# Differential capacitive half-bridge with parasitic loading

A movable centre plate between two fixed plates forms two capacitors that change in opposite directions. With the fixed plates driven at $+V_s$ and $-V_s$, the potential of the floating centre plate reads out its displacement. This page derives that potential for any displacement short of contact, including a parasitic capacitance from the centre plate to ground. It then derives the nonlinearity and the inverse formula that turns a reading back into a displacement.

## Premises and conventions

1. The plates are parallel and conducting, with the same overlap area $A$ on both sides. The field in each gap is uniform, fringing fields are left out, and the medium has permittivity $\varepsilon$.
2. At rest both gaps equal $g$. The displacement $x$ is positive towards the plate at $+V_s$. The normalised displacement is $u=x/g$, with $|u|<1$.
3. The displacement is imposed by the test, so the electrostatic force does not enter the problem.
4. Ideal voltage sources hold the fixed plates at $+V_s$ and $-V_s$ relative to ground.
5. All other capacitance of the centre plate, including the input capacitance of the amplifier, goes to ground. Its sum $C_p\ge 0$ is finite and does not depend on $x$.
6. No current flows to or from the centre node, which comprises the centre plate and the amplifier input. Its net charge $Q$ is therefore constant. The main result takes $Q=0$.
7. The fields are quasi-static. For a time-dependent drive or displacement, the equations hold at each instant with the instantaneous $V_s$ and $u$.

The rest capacitance of each side is

$$C_0=\frac{\varepsilon A}{g}.$$

## Step 1: the two capacitances

Let $V_o$ be the potential of the centre plate. The gap on the $+V_s$ side has width $g-x$, so the uniform field pointing from the centre plate to that fixed plate is $(V_o-V_s)/(g-x)$. By Gauss's law, the charge on the facing surface of the centre plate is $\varepsilon A$ times this field:

$$Q_1=\frac{\varepsilon A}{g-x}\,(V_o-V_s)=C_1(V_o-V_s),\qquad C_1=\frac{C_0}{1-u}.$$

On the other side the gap is $g+x$ and the fixed plate is at $-V_s$, so

$$Q_2=C_2(V_o+V_s),\qquad C_2=\frac{C_0}{1+u}.$$

The parasitic capacitance to ground holds the charge $Q_p=C_pV_o$ on the side of the centre node.

## Step 2: charge balance

The three charges add up to the net charge of the node:

$$C_1(V_o-V_s)+C_2(V_o+V_s)+C_pV_o=Q.$$

Collecting the terms in $V_o$ gives

$$V_o=\frac{V_s(C_1-C_2)+Q}{C_1+C_2+C_p}.$$

The difference and the sum of the capacitances are

$$C_1-C_2=C_0\,\frac{(1+u)-(1-u)}{(1-u)(1+u)}=\frac{2C_0u}{1-u^2},$$

$$C_1+C_2=C_0\,\frac{(1+u)+(1-u)}{(1-u)(1+u)}=\frac{2C_0}{1-u^2}.$$

Both have the same denominator. Multiplying the numerator and denominator of $V_o$ by $(1-u^2)/(2C_0)$, which is nonzero for $|u|<1$, gives

$$V_o=\frac{V_su+\dfrac{Q}{2C_0}(1-u^2)}{1+\kappa(1-u^2)},\qquad \kappa=\frac{C_p}{2C_0}.$$

## Result

For an uncharged centre node, $Q=0$ and

$$\boxed{V_o=\frac{V_s\,u}{1+\dfrac{C_p}{2C_0}\,(1-u^2)}}$$

The output is odd in $u$ and has the sign of the potential of the nearer plate when $V_s>0$.

**Linearity.** For $u\neq0$ the ratio $V_o/u=V_s/[1+\kappa(1-u^2)]$ is independent of $u$ if and only if $\kappa=0$. Under the stated premises, the output is thus linear over the whole gap exactly when $C_p=0$, and then $V_o=V_su$. The individual capacitances are nonlinear in $u$ even then, but their common factor $1/(1-u^2)$ cancels. A constant $C_p$ lacks this factor and spoils the cancellation.

**Residual charge.** If $Q\neq0$, the extra term in $V_o$ does not depend on $V_s$. Take two readings at the same $u$ and $Q$, one with the drive as stated and one with both polarities reversed. Half their difference is

$$\frac{V_o(V_s)-V_o(-V_s)}{2}=\frac{V_su}{1+\kappa(1-u^2)},$$

which is the boxed result without the charge term.

## Step 3: gain and nonlinearity

Write the denominator as $D=1+\kappa-\kappa u^2$, so that $dD/du=-2\kappa u$. The quotient rule gives

$$\frac{dV_o}{du}=V_s\,\frac{D+2\kappa u^2}{D^2}=V_s\,\frac{1+\kappa+\kappa u^2}{(1+\kappa-\kappa u^2)^2}.$$

For $V_s>0$ this is positive for all $|u|<1$, so each output belongs to one displacement. At $u=0$ the slope is $V_s/(1+\kappa)$: the parasitic capacitance lowers the small-signal gain by the factor $1+\kappa$.

To separate the gain loss from the curvature, take $1+\kappa$ out of the denominator:

$$V_o=\frac{V_s}{1+\kappa}\,\frac{u}{1-\beta u^2},\qquad \beta=\frac{\kappa}{1+\kappa}=\frac{C_p}{2C_0+C_p}.$$

Since $0\le\beta u^2<1$, the geometric series converges:

$$V_o=\frac{V_s}{1+\kappa}\left(u+\beta u^3+\beta^2u^5+\dots\right).$$

The tangent at the origin is $V_t=V_su/(1+\kappa)$. The relative excess of the output over this tangent is

$$e(u)=\frac{V_o-V_t}{V_t}=\frac{1}{1-\beta u^2}-1=\frac{\beta u^2}{1-\beta u^2}.$$

This increases with both $\beta$ and $|u|$. Because $\beta<1$, the excess at $u=1/2$ stays below $(1/4)/(3/4)=1/3$ for every finite $C_p$.

## Step 4: deviation from an end-point line

A test over $|u|\le u_m$ can also be referred to the straight line through the outputs at $-u_m$ and $+u_m$. By odd symmetry this line passes through the origin. With $a=1/(1-\beta u_m^2)$ and $\kappa>0$, the line minus the output is

$$\Delta(u)=\frac{V_s}{1+\kappa}\,u\left(a-\frac{1}{1-\beta u^2}\right).$$

For $V_s>0$ this is positive for $0<u<u_m$. Setting its derivative to zero, with $w=\beta u^2$, gives

$$a=\frac{1+w}{(1-w)^2}\quad\Longrightarrow\quad aw^2-(2a+1)w+a-1=0.$$

The discriminant is $(2a+1)^2-4a(a-1)=8a+1$. The root with the plus sign exceeds 1 and is excluded by $w<1$. The remaining root is

$$w_*=\frac{2a+1-\sqrt{8a+1}}{2a},\qquad u_*=\sqrt{w_*/\beta}.$$

Since $\Delta$ vanishes at $0$ and $u_m$ and is positive between them, this single stationary point is the maximum. Dividing by the output at $u_m$, which is $V_su_ma/(1+\kappa)$, yields the end-point nonlinearity

$$\delta=\frac{u_*}{u_m}\left(1-\frac{1-\beta u_m^2}{1-\beta u_*^2}\right)=\frac{u_*}{u_m}\,\frac{\beta(u_m^2-u_*^2)}{1-\beta u_*^2}.$$

## Step 5: from output to displacement

Let $r=V_o/V_s$. Multiplying out the boxed result gives

$$\kappa r u^2+u-(1+\kappa)r=0.$$

For $\kappa r\neq0$ the product of the two roots is $-(1+\kappa)/\kappa$, whose magnitude exceeds 1. If one root has $|u|<1$, the other therefore has $|u|>1$ and is excluded. The physical root is the one that tends to zero with $r$:

$$u=\frac{-1+\sqrt{1+4\kappa(1+\kappa)r^2}}{2\kappa r}.$$

Multiplying numerator and denominator by $1+\sqrt{1+4\kappa(1+\kappa)r^2}$ removes the division by $\kappa r$:

$$u=\frac{2(1+\kappa)r}{1+\sqrt{1+4\kappa(1+\kappa)r^2}}.$$

This form also gives the correct values $u=0$ at $r=0$ and $u=r$ at $\kappa=0$.

## Numerical illustration: excursion to half the gap

Consider a model sensor with a vacuum gap $g=$ 2000 nm, an overlap area $A=$ 0.4 mm² on each side and a drive $V_s=$ 1 V. The parasitic capacitance is an assumed 2 pF. The centre plate is uncharged and is moved up to $u_m=1/2$.

The derived parameters are:

- rest capacitance per side: $C_0=\varepsilon_0A/g=$ 1.77 pF
- loading ratio: $\kappa=C_p/(2C_0)=$ 0.565
- curvature parameter: $\beta=\kappa/(1+\kappa)=$ 0.361

The boxed result, the tangent and the relative excess then give:

| $u$ | $x$ (nm) | $V_o$ (mV) | $V_t$ (mV) | $e$ (%) |
|---|---:|---:|---:|---:|
| 1/8 | 250 | 80.3 | 79.9 | 0.567 |
| 1/4 | 500 | 163 | 160 | 2.31 |
| 3/8 | 750 | 252 | 240 | 5.35 |
| 1/2 | 1000 | 351 | 320 | 9.92 |

Relative to the end-point line, the largest deviation lies at $u_*=$ 0.295 and amounts to $\delta=$ 3.58 % of the output at $u_m$.

The plot compares the output $V_o$ at $C_p=$ 2 pF with its tangent $V_t$ and with the output at $C_p=0$, all for $g=$ 2000 nm, $A=$ 0.4 mm² and $V_s=$ 1 V. The loaded output starts along the tangent, below the straight line for $C_p=0$. It then bends upwards away from the tangent and approaches that straight line towards contact.

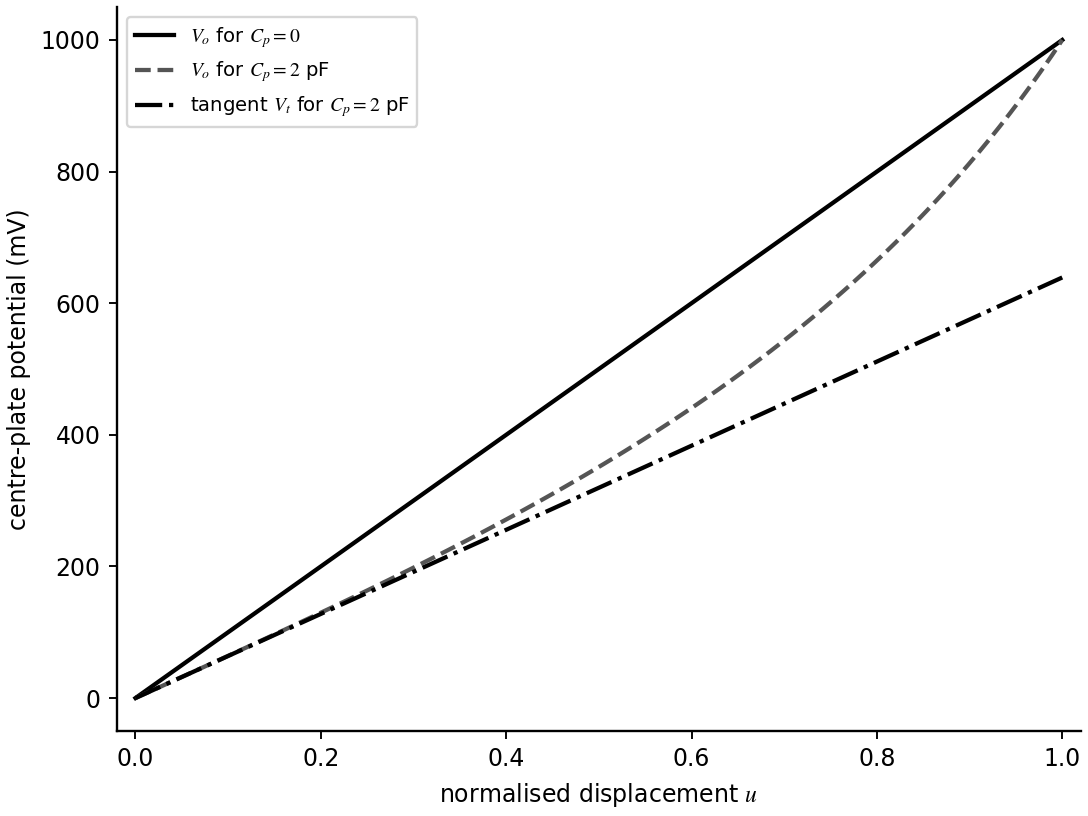

At the end of the travel, the small-signal gain alone would convert the output into a displacement $g(1+\kappa)V_o/V_s=$ 1099 nm. The inverse formula of Step 5 returns 1000 nm, the displacement that was imposed. For this model sensor, the tangent calibration thus overstates the half-gap displacement by 99.2 nm.